Rate equations by adiabatic elimination of the coherence

Conventions

An atom has nondegenerate levels 1 (lower) and 2 (upper), separated by ħω₀, without permanent dipole moments. The electric dipole matrix element from 1 to 2 is d. The atom is at rest in the classical field E(t) = E₀ ê cos ωt, with ê a real unit vector, and couples to it in the dipole approximation. Units are SI. The phase of |2⟩ is chosen so that d·ê ≥ 0. With ρ the density matrix, the Rabi frequency, detuning and inversion are

Ω = (d·ê)E₀/ħ,  Δ = ω − ω₀,  w = ρ₂₂ − ρ₁₁.

Damping is Markovian. Level 2 decays to level 1 at the rate γ₁ = 1/T₁. The coherence decays at γ₂ = 1/T₂ = γ₁/2 + γ*, where γ* ≥ 0 is the pure dephasing rate. We take Ω, |Δ|, γ₂ ≪ ω₀ and make the rotating-wave approximation.

Problem 1. Bloch equations

Find the equations of motion for ρ₂₂ and for the coherence s = ρ₂₁ in the frame rotating at ω.

Solution. The Hamiltonian is ħω₀|2⟩⟨2| − ħΩ cos ωt (|2⟩⟨1| + |1⟩⟨2|). Transform with exp(iωt|2⟩⟨2|) and drop the terms in exp(±2iωt):

H = −ħΔ|2⟩⟨2| − (ħΩ/2)(|2⟩⟨1| + |1⟩⟨2|).

The commutator has the elements [H, ρ]₂₁ = −ħΔs + ħΩw/2 and [H, ρ]₂₂ = iħΩ Im s. Insert them in dρ/dt = −(i/ħ)[H, ρ] and add the damping:

ds/dt = −κs − iΩw/2,  κ = γ₂ − iΔ,  (1)

dρ₂₂/dt = Ω Im s − γ₁ρ₂₂.  (2)

The lower population follows from ρ₁₁ + ρ₂₂ = 1.

Problem 2. Eliminating the coherence

For constant Ω, bound the departure of s from the value that makes the right side of (1) vanish. Derive a closed equation for the populations and its condition of validity.

Solution. That value is sₐ = −iΩw/(2κ). By (1), the departure δ = s − sₐ obeys

dδ/dt = −κδ + (iΩ/(2κ)) dw/dt.

Hence

δ(t) = δ(0) exp(−κt) + (iΩ/(2κ)) ∫₀ᵗ exp[−κ(t − t′)] (dw/dt′) dt′.

Since |exp(−κt)| = exp(−γ₂t),

|δ(t)| ≤ |δ(0)| exp(−γ₂t) + (Ω/(2|κ|)) max|dw/dt|/γ₂.

The first term dies out for t ≫ T₂. The second is small against Ω/(2|κ|), the scale of sₐ, if w changes little within T₂. Then set s = sₐ, so that

Im s = −(Ωw/2) γ₂/(γ₂² + Δ²).

Equation (2) becomes the rate equation

dρ₂₂/dt = Wρ₁₁ − Wρ₂₂ − γ₁ρ₂₂,  (3)

W = (Ω²/2) γ₂/(γ₂² + Δ²).  (4)

Absorption and stimulated emission have the same rate W.

In terms of the inversion, (3) reads dw/dt = −(γ₁ + 2W)w − γ₁. Thus w relaxes at the rate γ₁ + 2W to −γ₁/(γ₁ + 2W). With |w| ≤ 1 we have |dw/dt| ≤ 2(γ₁ + 2W), so the elimination is self-consistent when

η = (γ₁ + 2W)/γ₂ ≪ 1.  (5)

This requires γ* ≫ γ₁. It leaves room for strong saturation, γ₁ ≪ 2W ≪ γ₂. In a steady state ds/dt = 0 and s = sₐ, so the stationary populations of (3) equal those of (1) and (2) for any η.

Problem 3. Leading correction on resonance

For Δ = 0 and γ₂ > γ₁, find the decay rates of the Bloch equations and compare the slower one with γ₁ + 2W.

Solution. Re s decouples and decays at γ₂. With y = Im s,

dy/dt = −γ₂y − Ωw/2,
dw/dt = 2Ωy − γ₁(1 + w).

Deviations from the steady state that vary as exp(−rt) require (r − γ₁)(r − γ₂) + Ω² = 0. The roots are

r± = (γ₁ + γ₂)/2 ± √[(γ₂ − γ₁)²/4 − Ω²].  (6)

For Ω > (γ₂ − γ₁)/2 they are complex and w oscillates, whereas the solution of (3) is monotonic. For Ω ≪ γ₂ − γ₁, expand the root:

r₋ = γ₁ + Ω²/(γ₂ − γ₁) + Ω⁴/(γ₂ − γ₁)³ + …

On resonance 2W = Ω²/γ₂. Expanding also in γ₁/γ₂ gives

r₋ = γ₁ + 2W[1 + η + O(η²)].

So η is the leading relative correction to the light-induced relaxation rate. The other root, r₊ = γ₁ + γ₂ − r₋, tends to γ₂ as η → 0 and belongs to the transient dropped in Problem 2.

How strong can the field be before the rate equation fails? The plot shows the real parts of the roots (6) against Ω/γ₂ for Δ = 0 and γ₁/γ₂ = 0.01, together with the rate γ₁ + 2W and its corrected form γ₁ + 2W(1 + η). Both follow r₋ in a weak field, the corrected form further, but they fall below it as the two roots approach each other and meet at Ω/γ₂ = 0.495, beyond which w oscillates and there is no fast transient to eliminate.

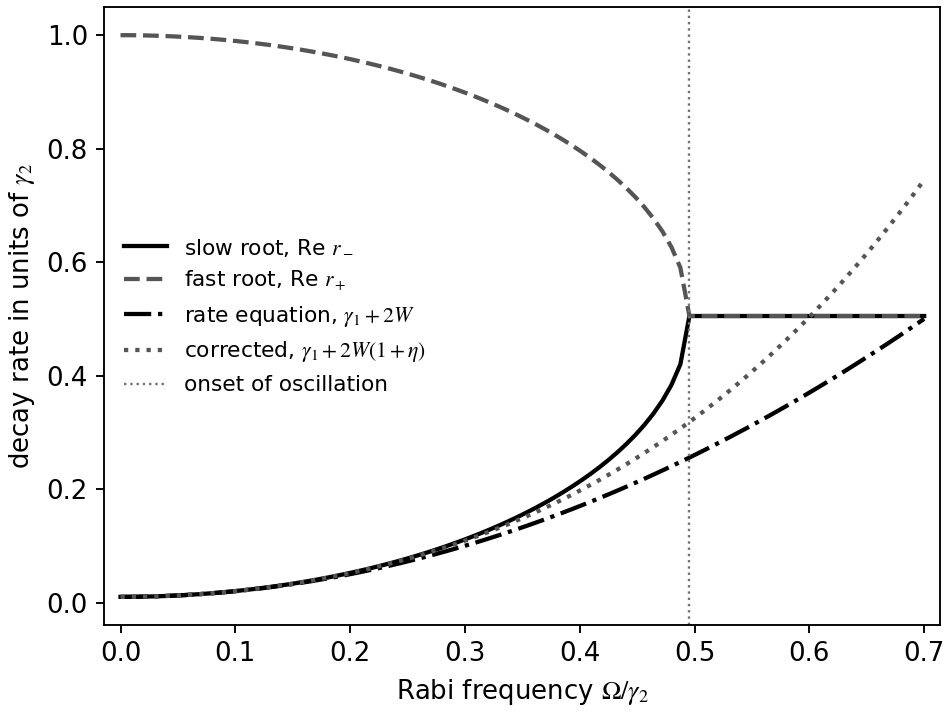

For γ₁/γ₂ = 0.01 and Ω/γ₂ = 0.1, equation (6) gives (r₋ − γ₁)/(2W) = 1.0206, against 1 + η = 1.0200.

Problem 4. Energy density and orientation average

Place the atom in a transparent, nonmagnetic, nondispersive medium of refractive index n. Any local-field factor is absorbed in d. Express W through the energy density U of the wave and average over orientations.

Solution. The electric and magnetic parts each contribute n²ε₀E₀²/4 to the cycle average. The energy density and intensity are therefore

U = n²ε₀E₀²/2,  I = cU/n,

and Ω² = 2|d·ê|²U/(n²ε₀ħ²). Define the line shape

g(Δ) = (γ₂/π)/(γ₂² + Δ²),  ∫ g dΔ = 1.

Its full width at half maximum is 2γ₂ in angular frequency, or 1/(πT₂) in frequency. Equation (4) becomes

W = (π/2)Ω²g(Δ) = π|d·ê|² U g(Δ)/(n²ε₀ħ²).

Let the direction of ê relative to the atom be uniformly distributed. Isotropy makes ⟨êᵢêⱼ⟩ proportional to δᵢⱼ, and its trace is 1. So ⟨êᵢêⱼ⟩ = δᵢⱼ/3 and ⟨|d·ê|²⟩ = |d|²/3. The mean rate is

W = B U g(Δ),  (7)

B = π|d|²/(3n²ε₀ħ²).  (8)

In vacuum, B = π|d|²/(3ε₀ħ²).

Problem 5. Broad spectrum

The field is a sum of waves of frequencies ωₖ with independent, uniformly distributed phases φₖ and isotropically distributed polarisations. Its energy density per unit angular frequency is u(ω). Assume that w changes little within T₂ and within the correlation time of the field, and treat w as independent of the phases. Find W.

Solution. Work in the frame rotating at ω₀, with Δₖ = ωₖ − ω₀. The coupling is H₂₁ = −ħΩ(t)/2, where

Ω(t) = Σₖ Ωₖ exp(−iΔₖt + iφₖ).

The steps of Problem 1 give

ds/dt = −γ₂s − iΩ(t)w/2,
dρ₂₂/dt = Im[Ω(t)* s] − γ₁ρ₂₂,

with Ω(t)* the complex conjugate. The first equation is linear in s. For slowly varying w its solution at t ≫ T₂ is

s = −(iw/2) Σₖ Ωₖ exp(−iΔₖt + iφₖ)/(γ₂ − iΔₖ).

In Ω(t)* s, the cross terms between different waves vanish in the phase average. Each diagonal term contributes −Wₖw to dρ₂₂/dt, with Wₖ given by (4). The rates therefore add. Replace U in (7) by u(ω)dω and integrate:

W = B ∫ u(ω) g(ω − ω₀) dω.  (9)

If u is flat across the line, it can be taken out of the integral:

W = B u(ω₀).  (10)

Thus (8) is the Einstein B coefficient for energy density per unit angular frequency. The energy density per unit frequency is 2πu, and the coefficient that goes with it is B/(2π).

To see how broad the spectrum must be, take u = u₀Γ²/(Γ² + Δ²) with Γ ≪ ω₀, and extend the integral over all Δ. The total energy density is πΓu₀. Using

∫ dΔ/[(Γ² + Δ²)(γ₂² + Δ²)] = π/[Γγ₂(Γ + γ₂)]

in (9), we find

W = B u₀ Γ/(Γ + γ₂).  (11)

This tends to (10) for Γ ≫ γ₂. For Γ ≪ γ₂ at fixed total energy density it tends to (7) with Δ = 0.

Problem 6. Spontaneous rate and cross section

Obtain the spontaneous emission rate A from thermal equilibrium. Then express through A the cross section σ, defined by W = σI/(ħω₀).

Solution. Let radiation be the sole cause of population transfer, so that γ₁ = A. Take a temperature T with γ₂ ≪ k_BT/ħ, and apply (10) to the thermal spectrum near the line. Planck's law in the medium is

u(ω₀) = [n³ħω₀³/(π²c³)] N,  N = 1/[exp(ħω₀/(k_BT)) − 1].

The steady state of (3) has ρ₂₂/ρ₁₁ = Bu/(A + Bu). This must equal the Boltzmann factor, which is N/(1 + N). Hence Bu = AN, and

A = n³ħω₀³B/(π²c³) = nω₀³|d|²/(3πε₀ħc³).  (12)

Equation (7) with U = nI/c gives σ = nħω₀Bg/c. Eliminate B by (12) and introduce the vacuum wavelength λ = 2πc/ω₀:

σ(Δ) = Aλ²g(Δ)/(4n²),  σ₀ = σ(0) = Aλ²/(4πn²γ₂).  (13)

Problem 7. A model of the Nd:YAG laser line

Represent the line at λ = 1064 nm and T = 300 K by two nondegenerate levels of a model ion. The following parameters are assumed, and the results are those of the model:

refractive index n = 1.8;
coherence time at this temperature, including all damping, T₂ = 2 ps;
upper-level lifetime τ₂ = 0.25 ms;
fraction of upper-level decays that are radiative transitions to level 1, Aτ₂ = 0.2;
lower-level lifetime τ₁ = 1 ns.

The remaining decays of level 2, and all decays of level 1, go to a reservoir of other levels. An incoherent pump feeds level 2 from the reservoir at a constant rate P per ion, with ρ₁₁ + ρ₂₂ ≪ 1. Every ion is taken to have |d·ê|² = |d|²/3, so that (7) and (9) hold ion by ion in a polarised beam.

(a) Find the linewidth, |d|, B and σ₀.
(b) Find the resonant intensity Iₛ that halves the stationary inversion.
(c) Check the elimination of the coherence.
(d) Find W for a beam of intensity Iₛ with the spectrum of (11) and Γ = 10¹³ s⁻¹.

Solution. (a) The parameters give ω₀ = 1.77 × 10¹⁵ s⁻¹, γ₂ = 5.00 × 10¹¹ s⁻¹ and A = 800 s⁻¹. The full linewidth is 1/(πT₂) = 159 GHz. From (12), (8) and (13),

|d| = 1.38 × 10⁻³¹ C m,
B = 6.23 × 10¹⁶ m³/(J s²),
σ₀ = 4.45 × 10⁻¹⁹ cm².

Thermal radiation drives the line at the rate AN. Here N = 2.7 × 10⁻²⁰, so this rate is dropped against A.

(b) Equation (1) and the term Ω Im s in (2) were obtained without using ρ₁₁ + ρ₂₂ = 1. The elimination therefore gives the same W, and

dρ₂₂/dt = P − ρ₂₂/τ₂ − Ww,
dρ₁₁/dt = Aρ₂₂ − ρ₁₁/τ₁ + Ww.

In the steady state ρ₂₂ = τ₂(P − Ww) and ρ₁₁ = τ₁(Aρ₂₂ + Ww). Subtract and solve for w:

w = Pτ₂(1 − Aτ₁)/(1 + Wτₛ),  τₛ = τ₂ + (1 − Aτ₂)τ₁.

The inversion is halved at W = 1/τₛ = 4000 s⁻¹, that is, at

Iₛ = ħω₀/(σ₀τₛ) = 1.68 kW/cm².

The Rabi frequency there is Ω = √(2γ₂/τₛ) = 6.32 × 10⁷ s⁻¹, or 1.26 × 10⁻⁴ times γ₂.

(c) The relaxation matrix of the two populations has diagonal elements 1/τ₂ + W and 1/τ₁ + W, and off-diagonal elements −W and −(A + W). Its eigenvalues are real because the off-diagonal product is not negative. They are positive because the trace is positive and, with A ≤ 1/τ₂, so is the determinant. Each is therefore smaller than the trace, and (5) is replaced by

η = (1/τ₁ + 1/τ₂ + 2W)/γ₂ ≪ 1.

At Iₛ we find η = 0.0020, with the largest contribution from the decay of the lower level. The light-induced part 2W/γ₂ reaches 1 at

I₁ = ħω₀γ₂/(2σ₀) = 1.05 × 10¹¹ W/cm²,

which is 6.25 × 10⁷ times Iₛ. For t ≫ T₂ and I ≪ I₁ the model obeys the rate equations, and this range includes strong saturation, Iₛ ≪ I ≪ I₁.

(d) Here Γ = 20 γ₂, so the populations are also slow on the scale 1/Γ of the field correlations. The spectral peak is u₀ = nIₛ/(πΓc) = 3.21 × 10⁻¹⁵ J s/m³. The flat-spectrum form (10) gives Bu₀ = 200 s⁻¹, and (11) gives

W = 190 s⁻¹.

This is the fraction γ₂/(Γ + γ₂) = 0.0476 of the rate produced by a monochromatic resonant beam of the same intensity.